# What happens to the deprotection transfer function when the conversion is not low?

**Question**

I am modelling the post-exposure bake of a 248 nm resist printed at 220 nm pitch, treating its triflic acid as highly mobile. At low conversion and constant total acid, a modulation of wavenumber $q$ passes from the initial acid image to the deprotection image with the factor

$$M=\frac{1-e^{-s}}{s},\qquad s=q^2Dt,$$

where $D$ is the acid diffusivity and $t$ the bake time. For strong diffusion this falls as $1/s$. But I want to deprotect close to half of the groups. Where does "low conversion" enter, what is the first correction, and how large is it here?

**Answer**

It enters when the protected groups are treated as an inexhaustible supply. Their depletion lowers the transfer factor at first order in the conversion.

**Where the assumption enters**

Take a one-dimensional image and an isothermal bake. The acid is neither lost nor quenched, and $D$ is independent of the conversion. Exposure leaves the acid concentration $h_0(1+m\cos qx)$, with $0<m\le1$. The diffusion equation $\partial_t h=D\,\partial_x^2h$ then gives

$$h(x,t)=h_0\left[1+m\,e^{-q^2Dt}\cos qx\right].$$

Let $P$ be the deprotected fraction, initially zero. The reaction is taken as first order in acid and in the immobile protected groups, with rate constant $k$:

$$\partial_tP=kh\,(1-P).$$

Its solution is $P=1-e^{-u}$, where

$$u=k\int_0^t h(x,t')\,dt'=a\,(1+\mu\cos qx),\qquad a=kh_0t,\qquad \mu=mM.$$

So $M$ is the time average of the decaying acid modulation, and no assumption about conversion has been needed to obtain it.

Write $P=P_0+P_1\cos qx+P_2\cos2qx+\dots$ and define the transfer factor as the relative modulation of the fundamental divided by that of the initial acid:

$$T=\frac{P_1}{mP_0}.$$

Low conversion is the step $1-e^{-u}\approx u$, which requires $a(1+\mu)\ll1$. It gives $P_0=a$ and $P_1=a\mu$, hence $T=M$.

**The first correction**

Keep one more term, $P\approx u-u^2/2$. With $\cos^2qx=(1+\cos2qx)/2$, the coefficients through order $a^2$ are

$$P_0=a-\frac{a^2}{2}\left(1+\frac{\mu^2}{2}\right),\qquad P_1=a\mu\,(1-a),\qquad P_2=-\frac{a^2\mu^2}{4}.$$

Expanding the ratio $P_1/P_0$ gives

$$\boxed{T=M\left[1-\frac a2\left(1-\frac{m^2M^2}{2}\right)+O(a^2)\right]}$$

Since $0<\mu\le1$, the relative correction lies between $-a/2$ and $-a/4$. It is negative because acid-rich regions have fewer protected groups left to convert. Strong diffusion does not remove it: as $M\to0$ it tends to $-a/2$.

The transfer is also no longer linear. The factor $T$ depends on $m$, and a second harmonic appears with $P_2/P_1=-a\mu/4$ to leading order.

**All orders, as a check on the truncation**

Put $b=a\mu$ and use the expansion in modified Bessel functions,

$$e^{-b\cos\theta}=I_0(b)+2\sum_{n\ge1}(-1)^nI_n(b)\cos n\theta.$$

Then $P_0=1-e^{-a}I_0(b)$, $P_1=2e^{-a}I_1(b)$ and $P_2=-2e^{-a}I_2(b)$, so that

$$T=\frac{2I_1(b)}{m\,[e^a-I_0(b)]}.$$

Under the premises above, this holds at any conversion.

**Size at your pitch**

Represent the mobile acid by a model with an assumed $D$ = 100 nm²/s. Assume also $t$ = 60 s, $m$ = 0.6 and $kh_0$ = 0.01 s⁻¹. The exposure wavelength enters through $h_0$ and $m$ alone, and the following numbers belong to this model.

With $q=2\pi/p$ and pitch $p$ = 220 nm, one finds $s$ = 4.89 and $M$ = 0.203. The table gives the result for the chosen rate (middle row) and for two other assumed rates, at the same $m$ and $M$.

| $kh_0$ (s⁻¹) | $a$ | Mean conversion $P_0$ | $T$, first correction | $T$, all orders |
|---|---|---|---|---|
| 0.002 | 0.12 | 0.113 | 0.191 | 0.191 |
| 0.01 | 0.60 | 0.450 | 0.142 | 0.148 |
| 0.03 | 1.80 | 0.833 | 0.022 | 0.073 |

In the middle row, close to half of the groups are deprotected. The first correction lowers the transfer factor by **29.8%**, and the all-orders result lies 26.9% below $M$. The second harmonic is 1.8% of the fundamental, so the main effect is a loss of relative modulation. In the last row $a$ exceeds one, and the truncated formula gives less than half of the all-orders value.

The straight line of the first correction stays close to the all-orders curve up to about the middle row, $a$ = 0.60, and then falls increasingly below it. Both show $T$ against $a=kh_0t$ as the rate is varied at fixed $m$ = 0.6 and $M$ = 0.203. They reach the low-conversion value $T=M$ only as $a\to0$.

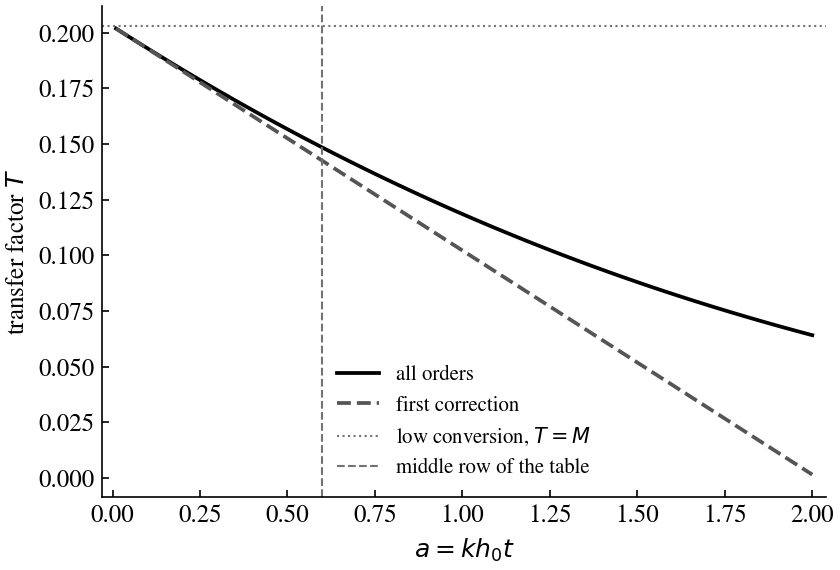

**What becomes of the $1/s$ law**

If $s$ grows at fixed $a$, through a larger $D$ or a finer pitch, then $b\to0$. With $I_0\to1$ and $I_1\approx b/2$,

$$T\simeq\frac1s\,\frac{a}{e^a-1}.$$

The $1/s$ law survives with a smaller prefactor, equal to 0.730 for the middle row.

If instead $s$ grows because the bake is lengthened at fixed $h_0$, then $a$ grows with it. Now $b$ tends to the constant $b_\infty=mkh_0/(q^2D)$, and

$$T\simeq\frac{2I_1(b_\infty)}{m}\,e^{-kh_0t}.$$

The decay with bake time is then exponential, because the protected groups run out everywhere.

Finally, $-\ln(1-P)=u$ has the relative modulation $mM$ at any conversion. If you define the line edge by a threshold $P=P_c$, its position follows from $a(1+mM\cos qx)=-\ln(1-P_c)$, with the uncorrected $M$.